Where κ goes in the thin-film potential: a wrong derivation and its repair

The potential of a charge in a polarisable sheet is a Struve function minus a Neumann function. The permittivity κ of the surroundings has to be placed correctly between the prefactor and the argument of that combination. The attempt in section 2 is WRONG, and so are the lines labelled W1 to W3: they put κ in the prefactor and leave it out of the argument.

1. Model and notation

We use SI units. The monolayer is a sheet of zero thickness in the plane z = 0, between two half-spaces of isotropic relative permittivity κ. All responses are static, linear and local. An in-plane field E induces in the sheet a dipole moment per area

P = 2ε₀ρE.

This defines the length ρ, a property of the sheet that we take to be independent of κ. A point charge Q sits at the origin, and φ(r) is its potential at the distance r in the plane. The Fourier convention for a radial function is

φ(r) = (1/2π) ∫₀^∞ q J₀(qr) φ̃(q) dq.

Two like elementary charges have the energy +V(r) and two opposite ones −V(r), where V = eφ for Q = e. We write C = e²/(4πε₀).

The numbers refer to a model of a WSe₂ monolayer encapsulated in hBN. Bulk 2H-WSe₂ has the lattice constant c = 12.96 Å (compiled value, arXiv:1605.07067). The label 2H denotes two layers per period, so we assign to one layer the thickness d = c/2 = 0.648 nm. We collapse a slab of this thickness, with an assumed in-plane permittivity ε_f = 15, into the sheet. Then ρ = (ε_f − 1)d/2 = 4.54 nm. An assumed κ = 4.5 stands for the hBN. Electrons and holes have parabolic bands with the same assumed mass m, equal to 0.4 free-electron masses. All energies below rest on these assumptions and are the model's.

Both derivations use the following integral, with ℓ a positive length and x = r/ℓ:

I(r, ℓ) = ∫₀^∞ J₀(qr) dq/(1 + qℓ) = F(x)/ℓ,
F(x) = (π/2)[H₀(x) − Y₀(x)].   (1)

Jₙ, Yₙ and Hₙ are the Bessel, Neumann and Struve functions. With γ for Euler's constant, F has the properties

F(x) − [ln(2/x) − γ] → 0 for x → 0,
F(x) = 1/x − 1/x³ + O(1/x⁵) for x → ∞,   (2)

G(x) ≡ −F′(x) = (π/2)[H₁(x) − Y₁(x) − 2/π],
xG(x) → 1 for x → 0,   (3)

(xF′)′ = 1 − xF.   (4)

Section 5 proves (1) to (4).

2. The attempt (WRONG)

Start with the sheet in vacuum. Off the sheet the potential obeys Laplace's equation, so each Fourier component falls off as exp(−q|z|), and the normal displacement jumps by 2ε₀qφ̃ across z = 0. This jump equals the charge per area in the plane. It consists of the point charge and the bound charge −∇·P = 2ε₀ρ∇²φ. Hence

2ε₀qφ̃ = Q − 2ε₀ρq²φ̃,
φ̃ = Q/[2ε₀q(1 + ρq)].   (5)

Now encapsulate the sheet. Argue, wrongly, that a dielectric replaces ε₀ by κε₀, as it does in Coulomb's law:

φ̃_w = Q/[2κε₀q(1 + ρq)].   (W1)

Transform back with (1), taking ℓ = ρ:

V_w(r) = (C/κ) I(r, ρ)
= [πC/(2κρ)] [H₀(r/ρ) − Y₀(r/ρ)].   (W2)

Used in the variational calculation of section 6, this potential gives the wrong binding energies

exciton: 66 meV, trion: 3.7 meV.   (W3)

Line (W2) passes two checks. For κ = 1 it returns the vacuum result. For r ≫ ρ it tends, by (2), to C/(κr), which is Coulomb's law in the surrounding medium.

3. The symptom: charge goes missing

At short range (2) gives

V_w ≈ [C/(κρ)] [ln(2ρ/r) − γ].

The coefficient of the logarithm contains κ. Gauss's law shows that it must not.

Enclose the point charge in a flat pillbox of radius r and vanishing height. The flux of the displacement out of the box must equal Q for every r. Evaluate that flux for a potential φ = Q I(r, ℓ)/(4πε₀κ) with ℓ left open. The attempt is the case ℓ = ρ.

Through the rim, the flux that survives at vanishing height is that of the sheet polarisation. By (3) the radial field is E_r = QG(x)/(4πε₀κℓ²), so

rim flux = 2πr · 2ε₀ρE_r = Q [ρ/(κℓ)] xG(x).

For the normal field just above the sheet, each Fourier component gains a factor q. Use q/(1 + qℓ) = [1 − 1/(1 + qℓ)]/ℓ and ∫₀^∞ J₀(qr) dq = 1/r to get

E_z = Q [1/x − F(x)]/(4πε₀κℓ²).

Each of the two faces carries the displacement κε₀E_z outwards. Integrating over the discs with (4) and (3) gives

face flux = Q ∫₀ˣ [1 − yF(y)] dy = Q [1 − xG(x)].

The charge that the box appears to hold is the sum:

Q_box/Q = 1 − [1 − ρ/(κℓ)] xG(x).   (6)

With ℓ = ρ this tends to 1 for a large box, because xG(x) falls as 1/x. For a small box it tends to 1/κ = 0.222. In the model, a box of radius 1 nm holds 35 % of the charge that we put in. The attempt therefore violates Gauss's law.

As the box shrinks, the face flux vanishes and the rim has to carry all of Q. This requires E_r → Q/(4πε₀ρr), so the coefficient of the logarithm in V must be C/ρ whatever the surroundings are.

4. The faulty line

The fault is in (W1). Multiplied out, it reads

2κε₀qφ̃_w + 2κε₀ρq²φ̃_w = Q.

The first term is the flux into the two half-spaces, and its factor κ is right. The second term is the bound charge of the sheet. Its ε₀ comes from the definition P = 2ε₀ρE and has nothing to do with the surroundings. Replacing ε₀ by κε₀ at fixed ρ has multiplied the polarisability of the sheet by κ.

Line (W2) is thus the potential of a different sheet, with the length κρ = 20.4 nm in place of 4.54 nm. This explains the two checks it passed. At κ = 1 the two sheets coincide, and the leading term at large r does not depend on the sheet.

5. The mended derivation

Apply the jump condition with the dielectric in place:

2κε₀qφ̃ = Q − 2ε₀ρq²φ̃,
φ̃ = Q/[2ε₀q(κ + ρq)].

Taking κ out of the bracket rescales the length that stays inside:

κ + ρq = κ(1 + qr₀), with r₀ = ρ/κ.

Hence V(r) = (C/κ) I(r, r₀). In the model r₀ = 1.01 nm.

To evaluate I, write 1/(1 + qℓ) = ∫₀^∞ exp[−s(1 + qℓ)] ds. We read I as the limit z → 0 of the integral with the factor exp(−q|z|), which allows the order of integration to be exchanged. The Laplace transform ∫₀^∞ exp(−pq) J₀(qr) dq = 1/√(p² + r²), with p = sℓ, then gives I = F(x)/ℓ with

F(x) = ∫₀^∞ exp(−s) ds/√(s² + x²)
= ∫₀^∞ exp(−xt) dt/√(1 + t²).   (7)

It remains to identify (7) with the combination in (1). Differentiating the second form twice and integrating by parts gives

x(F″ + F) = x ∫₀^∞ exp(−xt) √(1 + t²) dt = 1 − F′.

This is (4). The Struve function H₀ is the solution of xy″ + y′ + xy = 2/π that vanishes at x = 0. So F − (π/2)H₀ solves Bessel's equation of order zero and is a combination of J₀ and Y₀.

The behaviour at small x fixes the combination. Integrating the first form of (7) by parts gives F = ∫₀^∞ exp(−s) arsinh(s/x) ds. For x → 0 the arsinh approaches ln(2s/x), and ∫₀^∞ exp(−s) ln s ds = −γ. This gives the first line of (2). Since Y₀ approaches (2/π)[ln(x/2) + γ] and J₀(0) = 1, the coefficient of Y₀ is −π/2 and that of J₀ is zero. This proves (1).

For large x, insert 1/√(1 + t²) = 1 − t²/2 + O(t⁴) in (7). Watson's lemma gives the second line of (2). The relations H₀′ = 2/π − H₁ and Y₀′ = −Y₁ give the form of G in (3). Its limit follows from xG = ∫₀^∞ s exp(−s) ds/√(s² + x²), which tends to 1.

The correct potential is therefore

V(r) = [πC/(2κr₀)] [H₀(r/r₀) − Y₀(r/r₀)]
= [πC/(2ρ)] [H₀(κr/ρ) − Y₀(κr/ρ)].   (8)

Written with r₀, the formula shows κ in the prefactor. Written with ρ, it shows κ in the argument. Line (W2) results from taking the first form and inserting ρ where r₀ belongs.

The limits of (8) are

V ≈ (C/ρ) [ln(2r₀/r) − γ] for r ≪ r₀,
V ≈ (C/κ) [1/r − r₀²/r³] for r ≫ r₀.

The logarithm now has the coefficient C/ρ. Compared with vacuum, the surroundings shift the short-range potential by the constant −(C/ρ) ln κ. With ℓ = r₀ the square bracket in (6) vanishes, so a box of any radius holds the charge Q.

To check any formula of the form V = A F(r/ℓ), test both ends. The short range requires A = C/ρ, and the long range requires Aℓ = C/κ. Line (W2) meets the second condition and fails the first.

6. The size of the error

The ratio of the two potentials is

V_w/V = F(r/ρ)/[κF(κr/ρ)].

By the first form of (7), F(x) decreases with x and xF(x) increases. For κ > 1 the ratio therefore lies between 1/κ and 1. By (2) it tends to these values for r → 0 and r → ∞ respectively. The model gives:

r (nm) | V (meV) | wrong V_w (meV) | V_w/V | wrong Q_box/Q
0.1 | 799 | 279 | 0.349 | 0.239
1 | 241 | 128 | 0.532 | 0.351
10 | 31.7 | 28.6 | 0.903 | 0.731
100 | 3.20 | 3.19 | 0.998 | 0.965

The wrong attraction is weaker at every distance, so by the variational principle it binds the exciton less strongly. A trion also contains a repulsion, which is weakened too, so we calculate both states.

The wrong curve bends away from Coulomb's law too far out, near r = ρ = 4.54 nm, whereas the correct one follows that law inwards to about r₀ = 1.01 nm. The figure shows V, V_w and C/(κr) against r on logarithmic axes, for κ = 4.5. All three merge at large r, but at r = 1 nm the wrong potential has only 53 % of the correct strength.

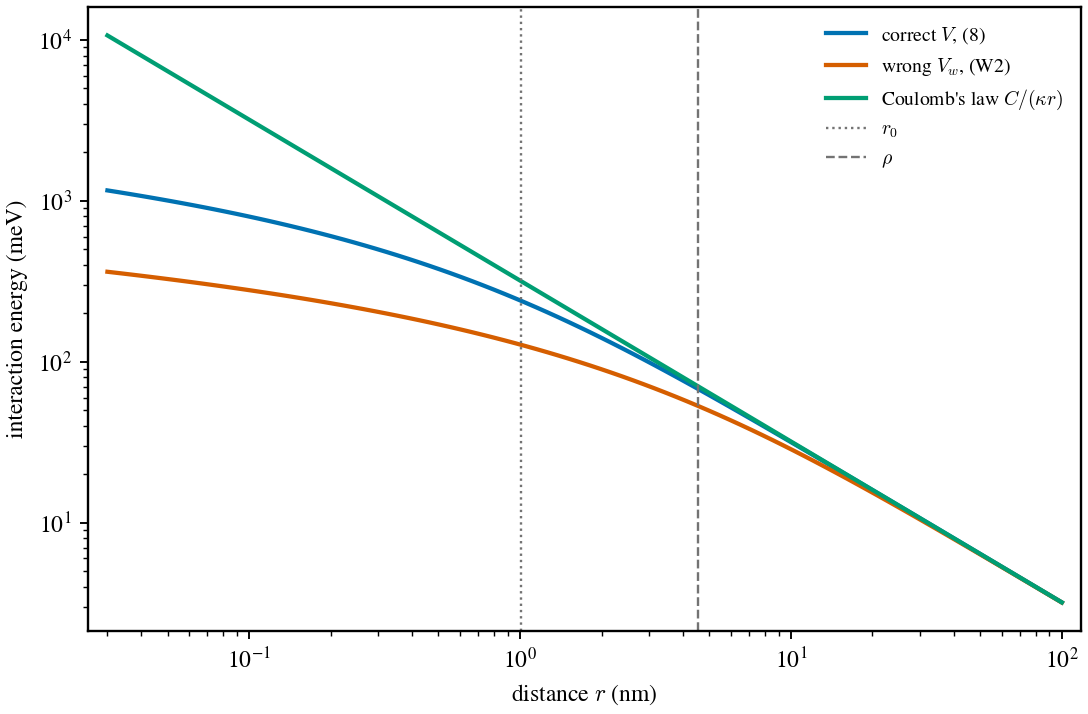

Let the carriers interact through the pair potential alone, and remove the centre-of-mass motion. With K = ħ²/m, the exciton Hamiltonian is −K∇² − V(r). Take the normalised trial function u_a(r) = √(2/π) exp(−r/a)/a. Its density has the Fourier transform f_a(q) = (1 + q²a²/4)^(−3/2), and its energy is

U_X = K/a² − (C/κ) ∫₀^∞ f_a dq/(1 + qℓ).   (9)

Here ℓ = r₀ for the correct potential and ℓ = ρ for the wrong one. We minimise (9) over a.

For the negative trion, let r₁ and r₂ be the position vectors of two electrons relative to the hole:

Ĥ = −K(∇₁² + ∇₂² + ∇₁·∇₂) − V(r₁) − V(r₂) + V(|r₁ − r₂|).

For the spin singlet, take the symmetric trial function u_a(r₁)u_b(r₂) + u_b(r₁)u_a(r₂). It does not depend on the directions of r₁ and r₂, so the term ∇₁·∇₂ averages to zero. The two orbitals have the overlap S = 4ab/(a + b)² and the kinetic matrix element KS/(ab). Their product has the transform Sf_h, with h = 2ab/(a + b). Collecting direct and exchange terms gives

U_T = [T − (C/κ) ∫₀^∞ N(q) dq/(1 + qℓ)]/(1 + S²),   (10)

T = K[1/a² + 1/b² + 2S²/(ab)],
N = f_a + f_b + 2S²f_h² /f_h − f_a f_b − S²f_h².

The first three terms of N, of which the third equals 2S²f_h, are the electron–hole attraction. The last two are the electron–electron repulsion. We keep a at its exciton value and minimise (10) over b.

The exciton binding energy is −U_X. The trion binding energy, needed to remove one electron and leave an exciton, is U_X − U_T. It is a difference of two variational upper bounds, so it is an estimate within these trial functions and not itself a bound.

Quantity | correct (8) | wrong (W2)
length ℓ (nm) | 1.01 | 4.54
inner radius a (nm) | 1.56 | 2.81
outer radius b (nm) | 4.1 | 7.0
exciton binding (meV) | 157 | 66
trion binding (meV) | 9.7 | 3.7

The slip makes the exciton radius too large by a factor of 1.80. It lowers the exciton binding energy by 58 % and the trion binding energy by 62 %. Both wrong binding energies are less than half of the mended ones, although the two potentials agree to within 1 % at r = 100 nm.